# Valley oscillations of donor-pair overlap and exchange

Two donors $A$ and $B$ sit at $\mathbf R_A$ and $\mathbf R_B$, with one electron each. Their separation $\mathbf R=\mathbf R_B-\mathbf R_A$ is a lattice vector. The conduction band has minima (valleys) at wavevectors $\mathbf k_\mu$, and the donor orbital mixes them:

$$\psi_A(\mathbf r)=\sum_\mu \alpha_\mu F_\mu(\mathbf r-\mathbf R_A)\,u_\mu(\mathbf r)\,e^{i\mathbf k_\mu\cdot(\mathbf r-\mathbf R_A)} .$$

The orbital $\psi_B$ has $\mathbf R_B$ in place of $\mathbf R_A$ and the same $\alpha_\mu$. The envelopes $F_\mu$ are real, even and normalised. The functions $u_\mu$ are lattice-periodic, with $|u_\mu|^2$ averaging to 1 over a cell, and $\sum_\mu|\alpha_\mu|^2=1$.

Two premises hold throughout. Envelopes and potentials vary slowly over a cell, and integrals that carry a rapid factor $e^{i(\mathbf k_\nu-\mathbf k_\mu)\cdot\mathbf r}$ with $\mu\neq\nu$ are dropped.

## Problem 1: Where does the overlap get its phase?

Find $S(\mathbf R)=\langle\psi_B|\psi_A\rangle$.

**Stop and predict.** The plane waves in one valley have the same wavevector at both donors. Does their phase cancel completely?

**Solution.** In the term with valley $\mu$ from both orbitals, the plane waves combine to

$$e^{-i\mathbf k_\mu\cdot(\mathbf r-\mathbf R_B)}\,e^{i\mathbf k_\mu\cdot(\mathbf r-\mathbf R_A)}=e^{i\mathbf k_\mu\cdot\mathbf R}.$$

The dependence on $\mathbf r$ cancels, but the phase between the two pinning points survives. Terms with two different valleys keep a rapid factor and are dropped. Replacing $|u_\mu|^2$ by its cell average leaves

$$S(\mathbf R)=\sum_\mu|\alpha_\mu|^2S_\mu(\mathbf R)\,e^{i\mathbf k_\mu\cdot\mathbf R},\qquad S_\mu(\mathbf R)=\int F_\mu(\mathbf r-\mathbf R_B)F_\mu(\mathbf r-\mathbf R_A)\,d^3r .$$

Each valley contributes a smooth envelope overlap times a phase set by the donor positions.

## Problem 2: How does the envelope overlap decay?

Let each valley have an ellipsoidal envelope with radius $a_l$ along the valley axis and $a_t$ across it:

$$F_\mu(\mathbf r)=\frac{1}{\sqrt{\pi a_t^2a_l}}\exp\!\left[-\sqrt{\frac{r_\parallel^2}{a_l^2}+\frac{r_\perp^2}{a_t^2}}\,\right].$$

Find $S_\mu(\mathbf R)$.

**Stop and predict.** Which change of variables turns the ellipsoid into a sphere, and what happens to the donor separation?

**Solution.** Measure $r_\parallel$ in units of $a_l$ and $r_\perp$ in units of $a_t$. The envelope becomes $e^{-r}/\sqrt\pi$, and the two centres lie at the scaled distance

$$\rho_\mu=\sqrt{\frac{R_\parallel^2}{a_l^2}+\frac{R_\perp^2}{a_t^2}} .$$

Let $r_1$ and $r_2$ be the scaled distances from the two centres. Use $\xi=(r_1+r_2)/\rho$ and $\eta=(r_1-r_2)/\rho$. After the angular integration the volume element is $2\pi(\rho^3/8)(\xi^2-\eta^2)\,d\xi\,d\eta$, so

$$s(\rho)=\frac{\rho^3}{4}\int_1^\infty\! d\xi\int_{-1}^{1}\! d\eta\,(\xi^2-\eta^2)e^{-\rho\xi}
=\left(1+\rho+\frac{\rho^2}{3}\right)e^{-\rho}.$$

Hence $S_\mu(\mathbf R)=s(\rho_\mu)$. For large $\rho$ the ratio of $s(\rho)$ to $\rho^2e^{-\rho}/3$ tends to 1. The decay is exponential with a polynomial prefactor.

## Problem 3: What splits singlet and triplet?

The Heitler-London states are built from the products $\psi_A(1)\psi_B(2)$ and $\psi_B(1)\psi_A(2)$. Define

$$D=\langle\psi_A\psi_B|H|\psi_A\psi_B\rangle,\qquad X=\langle\psi_A\psi_B|H|\psi_B\psi_A\rangle,\qquad p=|S|^2 .$$

Find $J=E_T-E_S$, with $E_T$ the triplet and $E_S$ the singlet energy. A positive $J$ then means that the singlet is lower.

**Stop and predict.** The two products are not orthogonal. What is their overlap: $S$, or $|S|^2$?

**Solution.** Each electron contributes one factor, and the two factors are complex conjugates, so the overlap is $p$. The singlet has the symmetric orbital part and the triplet the antisymmetric one:

$$E_S=\frac{D+X}{1+p},\qquad E_T=\frac{D-X}{1-p}.$$

Subtracting gives

$$J=\frac{2(Dp-X)}{1-p^2}.$$

To leading order in $p$ the denominator is 1, and $J=2(Dp-X)$.

## Problem 4: Which phases enter the exchange?

Write $H=h(1)+h(2)+v(1,2)+C$, where $C$ is the donor-donor energy. Express $J$ to leading order in $p$ as a sum over valleys.

**Stop and predict.** Does $J$ carry the phase of one valley, or a difference of two?

**Solution.** The exchanged matrix element splits into products:

$$X=\langle\psi_A|h|\psi_B\rangle\langle\psi_B|\psi_A\rangle+\langle\psi_A|\psi_B\rangle\langle\psi_B|h|\psi_A\rangle+C|S|^2+V,$$

$$V=\iint\psi_A^*(1)\psi_B(1)\,v(1,2)\,\psi_B^*(2)\psi_A(2)\,d^3r_1\,d^3r_2 .$$

In every term one electron passes from $A$ to $B$ and the other from $B$ to $A$. By the argument of Problem 1, one passage supplies $|\alpha_\mu|^2e^{i\mathbf k_\mu\cdot\mathbf R}$ and the other $|\alpha_\nu|^2e^{-i\mathbf k_\nu\cdot\mathbf R}$. What remains are real envelope integrals: $S_\mu$, the one-electron element $h_\mu$ between the two envelopes of valley $\mu$, and the Coulomb integral $v_{\mu\nu}$ between the overlap densities of valleys $\mu$ and $\nu$.

The direct energy $D$ contains only densities centred on one donor. With the rapid terms dropped, it has no valley phase. Collecting the terms,

$$j_{\mu\nu}=2\left[(D-C)S_\mu S_\nu-h_\mu S_\nu-S_\mu h_\nu-v_{\mu\nu}\right].$$

This is symmetric in $\mu$ and $\nu$, so the imaginary parts cancel in pairs:

$$\boxed{J(\mathbf R)=\sum_{\mu,\nu}|\alpha_\mu|^2|\alpha_\nu|^2\,j_{\mu\nu}(\mathbf R)\cos\!\left[(\mathbf k_\mu-\mathbf k_\nu)\cdot\mathbf R\right]}$$

## Problem 5: What survives along [100]?

Take six valleys at distance $k_0=2\pi\kappa/a$ from the zone centre, one along each positive and negative cube axis, with $a$ the cubic lattice constant. Let all six weights $|\alpha_\mu|^2$ equal $1/6$, with the envelopes of Problem 2. Specialise $J$ to $\mathbf R=(R,0,0)$.

**Stop and predict.** How many of the six valleys have a phase that changes with $R$?

**Solution.** Two do: the valleys along $\pm x$ have phases $\pm k_0R$. The other four have phase zero. Let $j_{xx}$ couple $x$ valleys with each other and $j_{xt}$ couple an $x$ valley with a transverse one. Let $j_{tt}$ be the average over pairs of transverse valleys. Counting the 36 pairs gives

$$J(R)=\frac{1}{9}\left[4j_{tt}+4j_{xt}\cos k_0R+j_{xx}\cos^2k_0R\right].$$

The overlap is

$$S(R)=\frac13\left[2s(R/a_t)+s(R/a_l)\cos k_0R\right].$$

The cosine belongs to the valleys whose axis lies along $\mathbf R$, so its coefficient contains $e^{-R/a_l}$, against $e^{-R/a_t}$ in the steady part. If $a_l<a_t$, the oscillating part dies out faster.

**Stop and predict again.** The cosine has period $a/\kappa$. Can donors on lattice sites resolve it?

Lattice vectors along [100] have length $R=na$ with integer $n$. At these points

$$\cos(2\pi\kappa n)=\cos[2\pi(1-\kappa)n].$$

The sampled values therefore also lie on a cosine of period $a/(1-\kappa)$, which is longer than $a/\kappa$ when $\kappa>1/2$.

## Problem 6: A phosphorus pair in silicon

Apply the result to two phosphorus donors in silicon, separated by 10 to 20 nm along [100]. Then move the second donor to a neighbouring site of the same sublattice.

**The model.** Use the valleys and weights of Problem 5 with these assumed parameters: $a=$ 0.54 nm, $\kappa=$ 0.85, $a_t=$ 2.5 nm and $a_l=$ 1.4 nm. For the exchange kernel, assume that $h_\mu$ is proportional to $S_\mu$ and $v_{\mu\nu}$ to $S_\mu S_\nu$, with factors common to all valleys. Then $j_{\mu\nu}=U S_\mu S_\nu$, and the boxed sum becomes

$$J=U|S|^2 .$$

Assume further that $U$ does not depend on $\mathbf R$ and equals the Coulomb energy at distance $a_t$:

$$U=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r a_t}.$$

With the compiled static dielectric constant $\varepsilon_r=$ 11.7 (Ioffe Institute, 300 K), $U=$ 49.2 meV. The exchange energies below are results of this model.

**Stop and predict.** The continuous cosine has period 0.635 nm, and its values on the sites also fit a period of 3.60 nm. Will $J$ rise and fall along the axis, or merely decay with a ripple?

**Solution, on the axis.** The last column is the valley factor, which is $J$ divided by its value without the $x$-valley term.

| $n$ | $R$ (nm) | $\cos k_0R$ | $S$ | $J$ (meV) | valley factor |
|---|---|---|---|---|---|
| 19 | 10.3 | 0.588 | 0.121 | 0.725 | 1.06 |
| 23 | 12.4 | −0.951 | 0.0642 | 0.203 | 0.952 |
| 28 | 15.1 | 0.309 | 0.0304 | 0.0455 | 1.01 |
| 33 | 17.8 | 0.951 | 0.0135 | 0.00893 | 1.01 |
| 37 | 20.0 | −0.951 | 0.00681 | 0.00228 | 0.995 |

$J$ falls from each row to the next, and the valley factor stays within a tenth of 1. The ripple is present, but the short radius $a_l$ suppresses it. In the first row, where $S$ is largest, $p^2=|S|^4$ is below one thousandth, so the leading-order form of Problem 3 serves for the table.

**Stop and predict.** Start from $n=$ 28 and shift the second donor by $(a/2,a/2,0)$. The distance hardly changes. Does $J$?

**Solution, one site off the axis.** The separation is now $\mathbf R=\left((n+\tfrac12)a,\tfrac12a,0\right)$, again a lattice vector. Pairing opposite valleys gives

$$S=\frac13\left[s(\rho_x)\cos\!\left(2\pi\kappa(n+\tfrac12)\right)+s(\rho_y)\cos(\pi\kappa)+s(\rho_z)\right],$$

with $\rho_x,\rho_y,\rho_z$ from Problem 2 for valleys along the three axes. The $y$ valleys have acquired the factor $\cos(\pi\kappa)=$ −0.891, while the $z$ valleys keep the factor 1. On the axis these two groups added; now they nearly cancel.

The distance grows from 15.1 nm to 15.4 nm, and $J$ drops from 0.0455 meV to 1.24 × 10⁻⁴ meV, a reduction by a factor of 367. If all cosines are set to 1 at both sites, the same move multiplies $J$ by 0.848. The interference of valley phases therefore causes most of the drop.

The shift of the second donor by $(a/2,a/2,0)$ is repeated in the figure from every axial site between $n=$ 19 and $n=$ 37, with $a=$ 0.54 nm, $\kappa=$ 0.85, $a_t=$ 2.5 nm and $a_l=$ 1.4 nm held fixed. On the axis $J$ stays close to the smooth decay without the $x$-valley term. After the shift it is more than two orders of magnitude smaller at every $n$ shown, and at the shorter distances it rises and falls from site to site.

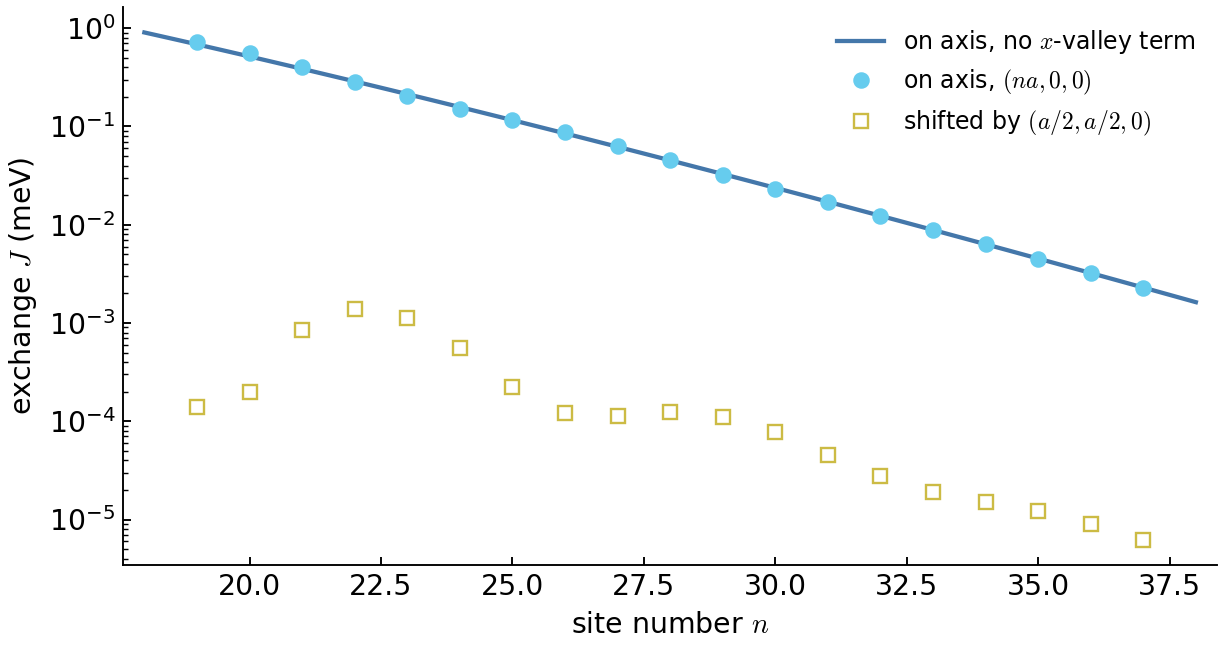

In this model the pair shows both parts of the result. Along [100] the exponential decay of the envelopes governs $J$, with a weak valley ripple. The move by $(a/2,a/2,0)$ from $n=$ 28 changes the phase factor of the $y$ valleys but not that of the $z$ valleys, and $J$ falls by a factor of 367.